\textbf{Student.} You claim that the shape of a current--voltage curve tells me how a memory cell conducts. But the prefactor of a conduction law may contain an unknown area, mobility or density of centres. How can I test a law whose prefactor I do not know?

\textbf{Lecturer.} By using a quantity from which the prefactor drops out. With $I$ and $V$ the magnitudes of current and voltage, define the logarithmic slope
\begin{equation}
g=\frac{d\ln I}{d\ln V}=\frac{V}{I}\,\frac{dI}{dV}.
\end{equation}
If $C$ does not depend on $V$, taking the logarithm and differentiating gives
\begin{equation}
I=C\,V^{p}e^{f(V)}\quad\Longrightarrow\quad g=p+V\frac{df}{dV}.
\label{eq:rule}
\end{equation}
We shall derive $p$ and $f$ for four laws and compare the resulting slopes.

\textbf{Student.} What are you assuming about the cell?

\textbf{Lecturer.} A planar film of thickness $L$ lies between two identical metal electrodes and carries a steady electron current of uniform density $J$ over an area $A$, so $I=JA$. The whole voltage drops across the film, and there is no built-in voltage. The temperature $T$ is uniform and fixed. The cell does not switch during the sweep, so $L$, $A$ and the material parameters are constants. One mechanism at a time carries the current.

Let $q>0$ be the elementary charge, $k$ Boltzmann's constant, $x$ the distance from the injecting electrode, and $F$ the magnitude of the field, which pushes electrons towards larger $x$. For three of the laws we set the net charge density of the film to zero. Poisson's equation then makes the field uniform, $F=V/L$.

\subsection*{Schottky emission}

\textbf{Student.} Start at the electrode, then. How many electrons are available?

\textbf{Lecturer.} Treat the metal as a free-electron gas of mass $m$. Let $E$ be the energy of motion along $x$, measured from the Fermi level, and $E_\parallel$ the kinetic energy parallel to the interface. There are $2/(2\pi\hbar)^3$ states per unit volume of phase space, spin included. The flux weights each state by its velocity $v_x$, and in terms of the momentum components $v_x\,dp_x=dE$ and $d^2p_\parallel=2\pi m\,dE_\parallel$. Summing the Fermi occupation over the parallel motion gives the incident flux per unit energy,
\begin{equation}
N(E)=\frac{m}{2\pi^2\hbar^3}\int_0^\infty\frac{dE_\parallel}{1+e^{(E+E_\parallel)/kT}}
=\frac{mkT}{2\pi^2\hbar^3}\ln\!\left(1+e^{-E/kT}\right).
\end{equation}
We take the probability $D$ of crossing the barrier to be a function of $E$, so
\begin{equation}
J=q\int N(E)\,D(E)\,dE.
\label{eq:flux}
\end{equation}

Now the barrier. Let $\Phi$ be the height of the film's conduction band edge above the Fermi level at the interface, and $\varepsilon$ the permittivity with which the film screens a moving electron. We keep the image charge in the injecting electrode and omit those due to the far one. The image lies a distance $2x$ from the electron and attracts it with the force $q^2/(16\pi\varepsilon x^2)$. Integrating this force from infinity and adding the applied field gives the potential energy
\begin{equation}
U(x)=\Phi-qFx-\frac{q^2}{16\pi\varepsilon x}.
\end{equation}
Setting $dU/dx=0$ locates the maximum at $x_S$. There the last two terms are equal, so the maximum lies below $\Phi$ by $\Delta=2qFx_S$:
\begin{equation}
x_S=\sqrt{\frac{q}{16\pi\varepsilon F}},\qquad
\Delta=\sqrt{\frac{q^3F}{4\pi\varepsilon}}.
\label{eq:lowering}
\end{equation}
For Schottky emission we take $D=1$ above the maximum and $D=0$ below it, and require $x_S<L$ and $\Phi-\Delta\gg kT$. The last condition lets us replace the logarithm in $N$ by $e^{-E/kT}$. Integrating \eqref{eq:flux} from $\Phi-\Delta$ upwards gives
\begin{equation}
J=\frac{qm(kT)^2}{2\pi^2\hbar^3}\exp\!\left(-\frac{\Phi-\Delta}{kT}\right).
\end{equation}
Thus $p=0$ and $f=\Delta/kT$. Since $\Delta\propto\sqrt V$, we have $V\,df/dV=f/2$, and \eqref{eq:rule} yields
\begin{equation}
g=s\sqrt V,\qquad s=\frac{1}{2kT}\sqrt{\frac{q^3}{4\pi\varepsilon L}}.
\label{eq:schottky}
\end{equation}

\textbf{Student.} That current does not vanish at zero voltage. Something is missing.

\textbf{Lecturer.} The reverse flux is missing. The far electrode's Fermi level is lower by $qV$, so its flux over the same maximum is smaller by $e^{-y}$, with $y=qV/kT$. The net current acquires the factor $1-e^{-y}$, which adds $y/(e^y-1)$ to $g$. This term tends to $1$ as $V\to0$ and decays as $ye^{-y}$ for large $y$. So \eqref{eq:schottky} holds for $qV\gg kT$, and every intercept we discuss is an extrapolation from that range.

\subsection*{Poole--Frenkel emission}

\textbf{Student.} Poole--Frenkel emission is also escape over a Coulomb barrier lowered by the field. Why should it look any different?

\textbf{Lecturer.} The attracting charge is fixed, and the freed electron has to drift. Take isolated centres in the film, neutral when filled and positive when empty, with a level $\Phi_t$ below the band edge. At a distance $r$ from a centre, in the direction in which the field pushes the electron, the potential energy measured from that level is
\begin{equation}
U(r)=\Phi_t-qFr-\frac{q^2}{4\pi\varepsilon r}.
\end{equation}
The Coulomb coefficient is four times that of the image term. Both the position of the maximum and the lowering scale as its square root, so they are $2x_S$ and $2\Delta$. We require $2x_S<L$ and $\Phi_t-2\Delta\gg kT$. The model lets this lowest barrier govern every escape, so that the emission rate of a filled centre is
\begin{equation}
e_n=\nu\exp\!\left(-\frac{\Phi_t-2\Delta}{kT}\right).
\end{equation}
The attempt frequency $\nu$, the capture coefficient $c_n$ and the mobility $\mu$ are taken to be independent of the field, and the contacts supply whatever current the film carries.

Let there be $N_D$ centres, $N_A$ fixed compensating negative charges and $n$ free electrons per unit volume. Neutrality requires $N_A+n$ empty centres. In the steady state emission balances capture:
\begin{equation}
e_n\,(N_D-N_A-n)=c_n\,n\,(N_A+n).
\end{equation}
In the compensated limit, $n\ll N_A$ and $n\ll N_D-N_A$, this gives $n=e_n(N_D-N_A)/(c_nN_A)$. In the uncompensated limit, $N_A\ll n\ll N_D$, it gives $n=\sqrt{e_nN_D/c_n}$. Hence $n\propto e^{\eta\Delta/kT}$, with $\eta=2$ in the first limit and $\eta=1$ in the second. Provided the sweep stays within one limit, the drift current obeys
\begin{equation}
J=qn\mu F\propto V\,e^{\eta\Delta/kT},
\end{equation}
so $p=1$, $f=\eta\Delta/kT$, and
\begin{equation}
g=1+\eta s\sqrt V.
\label{eq:pf}
\end{equation}

\textbf{Student.} Then the factor of two between the barrier lowerings is no safe test. For $\eta=1$ the coefficient of $\sqrt V$ is the same as in Schottky emission.

\textbf{Lecturer.} Correct, and since $s\propto\varepsilon^{-1/2}$, an unknown permittivity can also hide the factor. The constant term survives both difficulties. It is $1$ in \eqref{eq:pf} because the drift velocity is proportional to $V$, and $0$ in \eqref{eq:schottky} because the supply of electrons in the metal does not depend on $V$.

\subsection*{Trap-free space-charge current}

\textbf{Student.} You cannot keep a uniform field for the next one. A space charge bends the field.

\textbf{Lecturer.} We drop that premise here. Take a film without traps or thermally generated carriers, in which injected electrons drift with constant mobility, and omit diffusion. The injecting contact is an unlimited reservoir, expressed by $F(0)=0$. With $\varepsilon_s$ the static permittivity, Poisson's equation and the drift law read
\begin{equation}
\varepsilon_s\frac{dF}{dx}=qn,\qquad J=qn\mu F.
\end{equation}
Eliminating $n$ gives $d(F^2)/dx=2J/(\varepsilon_s\mu)$. In the steady state $J$ is independent of $x$, so $F=\sqrt{2Jx/(\varepsilon_s\mu)}$. The voltage is
\begin{equation}
V=\int_0^LF\,dx=\frac{2}{3}\sqrt{\frac{2J}{\varepsilon_s\mu}}\;L^{3/2}.
\end{equation}
Solving for $J$ gives the Mott--Gurney law, with $p=2$ and $f=0$:
\begin{equation}
J=\frac{9}{8}\,\varepsilon_s\mu\frac{V^2}{L^3},\qquad g=2.
\end{equation}
The field is $F=\frac{3}{2}\,(V/L)\sqrt{x/L}$, which rises from zero to $3/2$ of its mean value.

\subsection*{Fowler--Nordheim tunnelling}

\textbf{Lecturer.} Return to the uniform field and to \eqref{eq:flux}, and let electrons tunnel. This model omits the image term, leaving the triangular barrier $U=\Phi-qFx$. We require $qV>\Phi$, so that an electron at the Fermi level leaves the barrier inside the film. With an effective mass $m^*$ in the film, and the WKB transmission taken with unit prefactor,
\begin{equation}
-\ln D=\frac{2}{\hbar}\int_0^{(\Phi-E)/qF}\!\sqrt{2m^*(\Phi-E-qFx)}\,dx
=\frac{4\sqrt{2m^*}\,(\Phi-E)^{3/2}}{3\hbar qF}.
\end{equation}
Expand to first order in $E$ about the Fermi level:
\begin{equation}
D=e^{-B/V}e^{E/w},\qquad
B=\frac{4\sqrt{2m^*}\,\Phi^{3/2}L}{3\hbar q},\qquad
w=\frac{2\Phi V}{3B}.
\end{equation}
We assume $w\ll\Phi$ and, as part of the model, use this form at all energies, with the bottom of the metal's band sent to $-\infty$. At zero temperature $kT\ln(1+e^{-E/kT})$ becomes $-E$ for $E<0$ and vanishes for $E>0$. Since $\int_{-\infty}^0(-E)\,e^{E/w}dE=w^2$,
\begin{equation}
J=\frac{qm}{2\pi^2\hbar^3}\,w^2e^{-B/V}.
\end{equation}
Because $w\propto V$, we have $p=2$ and $f=-B/V$, so
\begin{equation}
g=2+\frac{B}{V}.
\label{eq:fn}
\end{equation}

\textbf{Student.} You have just set the temperature to zero, while the emission laws need a warm cell. That is not a fair comparison.

\textbf{Lecturer.} Then keep the temperature. For $kT<w$ the energy integral converges, and the boundary terms vanish when we integrate by parts. Substituting $t=e^{E/kT}$ turns it into Euler's integral:
\begin{equation}
\int_{-\infty}^{\infty}kT\ln\!\left(1+e^{-E/kT}\right)e^{E/w}dE
=wkT\int_0^\infty\frac{t^{kT/w-1}}{1+t}\,dt
=w^2\frac{\theta}{\sin\theta},
\end{equation}
where $\theta=\pi kT/w<\pi$. The current is multiplied by $\theta/\sin\theta$. As $\theta\propto1/V$, we have $V\,d\theta/dV=-\theta$, and therefore
\begin{equation}
g=2+\frac BV-(1-\theta\cot\theta).
\label{eq:fnT}
\end{equation}
This returns to \eqref{eq:fn} as $\theta\to0$. Differentiating once more shows that $g$ falls with voltage wherever
\begin{equation}
\frac BV>\frac{\theta^2}{\sin^2\theta}-\theta\cot\theta.
\label{eq:falling}
\end{equation}

\subsection*{The test}

\textbf{Student.} Now I have four formulas. What do I do with my curve?

\textbf{Lecturer.} Plot $g$ against $\sqrt V$. The tangent at any point meets the axis $V=0$ at
\begin{equation}
g_0=g-\sqrt V\,\frac{dg}{d\sqrt V}=g-2V\frac{dg}{dV}.
\end{equation}
Inserting the four results gives these signatures.

\begin{center}
\begin{tabular}{llll}
Law & $g$ & Trend with $V$ & $g_0$\\
\hline
Schottky & $s\sqrt V$ & rising & $0$\\
Poole--Frenkel & $1+\eta s\sqrt V$ & rising & $1$\\
Trap-free space charge & $2$ & constant & $2$\\
Fowler--Nordheim, $\theta\to0$ & $2+B/V$ & falling & $2+3B/V$
\end{tabular}
\end{center}

Provided \eqref{eq:falling} holds for tunnelling over the sweep, as it does for $\theta\to0$, the trend separates emission, space charge and tunnelling. The intercept separates the two emission laws. Neither decision needs the prefactor $C$. For tunnelling in the limit $\theta\to0$, a second plot of $g$ against $1/V$ is a straight line with intercept $2$ and slope $B$.

\textbf{Student.} So a rising $g$ proves emission?

\textbf{Lecturer.} It does so among these four candidates and under our premises, provided \eqref{eq:falling} holds for tunnelling over the sweep. Put an ohmic leak in parallel with a space-charge current, $I=aV+bV^2$ with positive $a$ and $b$. Then $g=1+bV/(a+bV)$ rises from $1$ to $2$ without any emission. A series resistance $R$ also changes the slope. The terminal voltage is then $V+IR$, whose logarithmic derivative with respect to $V$ is $(V+gIR)/(V+IR)$. By the chain rule the slope at the terminals is
\begin{equation}
g_{\mathrm{ext}}=g\,\frac{V+IR}{V+gIR},
\end{equation}
which is below $g$ when $g>1$. Subtract $IR$ before applying the test.

\textbf{Student.} And the intercept is an extrapolation. How well must I know $g$ to tell $0$ from $1$?

\textbf{Lecturer.} Take values $g_a$ and $g_b$ at voltages $V_a<V_b$. The line through them in the plot against $\sqrt V$ has the intercept
\begin{equation}
\bar g_0=\frac{g_a\sqrt{V_b}-g_b\sqrt{V_a}}{\sqrt{V_b}-\sqrt{V_a}},
\label{eq:chord}
\end{equation}
which equals $g_0$ when the plot is straight. If each value is uncertain by at most $\delta$, the worst case has errors of opposite sign. The intercept then shifts by less than $1/2$ provided
\begin{equation}
\delta<\frac{1}{2}\,\frac{\sqrt{V_b}-\sqrt{V_a}}{\sqrt{V_b}+\sqrt{V_a}}.
\label{eq:error}
\end{equation}

\subsection*{A nitride cell}

\textbf{Student.} Show me the numbers for a silicon nitride cell 10 nm thick at 350 K, swept from 5 V to 8 V.

\textbf{Lecturer.} We represent it by a model film with assumed parameters: $\varepsilon/\varepsilon_0$ = 4, where $\varepsilon_0$ is the vacuum permittivity, $\Phi$ = 2 eV, $\Phi_t$ = 1.5 eV, and $m^*$ equal to 0.5 times the free-electron mass. The results belong to this model. We find $kT$ = 30.2 meV, $s$ = 3.15 $\mathrm{V}^{-1/2}$ and $B$ = 137 V.

First check the conditions. The barrier maxima lie farthest out at 5 V, where $x_S$ = 0.424 nm and $2x_S$ = 0.849 nm, both inside the film. The lowering is greatest at 8 V, where $\Delta$ = 0.537 eV. The remaining barriers there are 48.5 $kT$ at the electrode and 14.1 $kT$ at a centre. The ratio $qV/kT$ is at least 166, so the reverse flux does not affect the digits below. For tunnelling, $qV>\Phi$ throughout, $w/\Phi$ is at most 0.039, and $\theta$ falls from 1.94 to 1.21, staying below $\pi$.

Each row gives $g$ for the cell conducting by that one law. The last column is \eqref{eq:chord} for the two ends of the sweep.

\begin{center}
\begin{tabular}{lcccc}
Law & 5 V & 6.5 V & 8 V & $\bar g_0$\\
\hline
Schottky & 7.03 & 8.02 & 8.90 & 0\\
Poole--Frenkel, $\eta=1$ & 8.03 & 9.02 & 9.90 & 1\\
Poole--Frenkel, $\eta=2$ & 15.07 & 17.04 & 18.79 & 1\\
Trap-free space charge & 2 & 2 & 2 & 2\\
Fowler--Nordheim, $\theta\to0$ & 29.32 & 23.02 & 19.08 & 68.0\\
Fowler--Nordheim, 350 K & 27.57 & 22.13 & 18.53 & 61.7
\end{tabular}
\end{center}

The thermal term in \eqref{eq:fnT} lowers the tunnelling slope, but \eqref{eq:falling} holds at all three voltages, so the falling trend still identifies tunnelling.

The two Poole--Frenkel lines meet at $g=1$ when extended to $V=0$, whereas the Schottky line runs parallel to the one for $\eta=1$ and ends at $0$, and the space-charge line stays at $2$. The plot shows $g$ against $\sqrt V$ for these laws in our film, 10 nm thick at 350 K with $\varepsilon/\varepsilon_0$ = 4. The sweep from 5 V to 8 V lies to the right of the vertical line, and everything to its left is extrapolation.

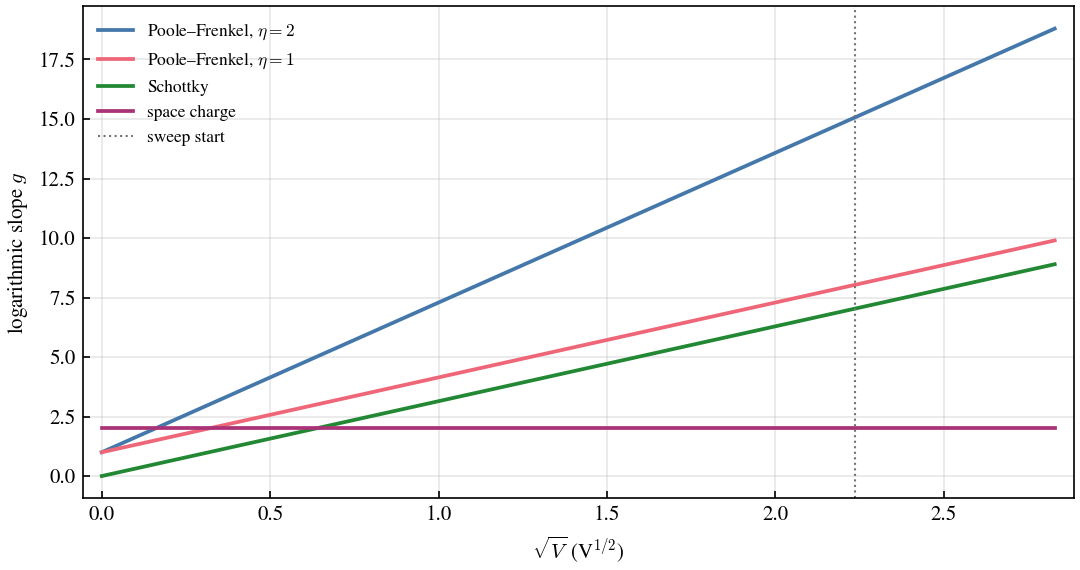

\textbf{Student.} The first two rows differ by just one unit. Could I not confuse them by choosing another permittivity?

\textbf{Lecturer.} At a single voltage you could. Since $s\propto\varepsilon^{-1/2}$, Schottky emission with a relative permittivity of 3.16 instead of 4 reproduces the second row's value at 6.5 V. Its intercept, however, remains $0$, while that of the second row is $1$. By \eqref{eq:error}, this sweep separates the two laws if $g$ is known at each end to better than 0.058.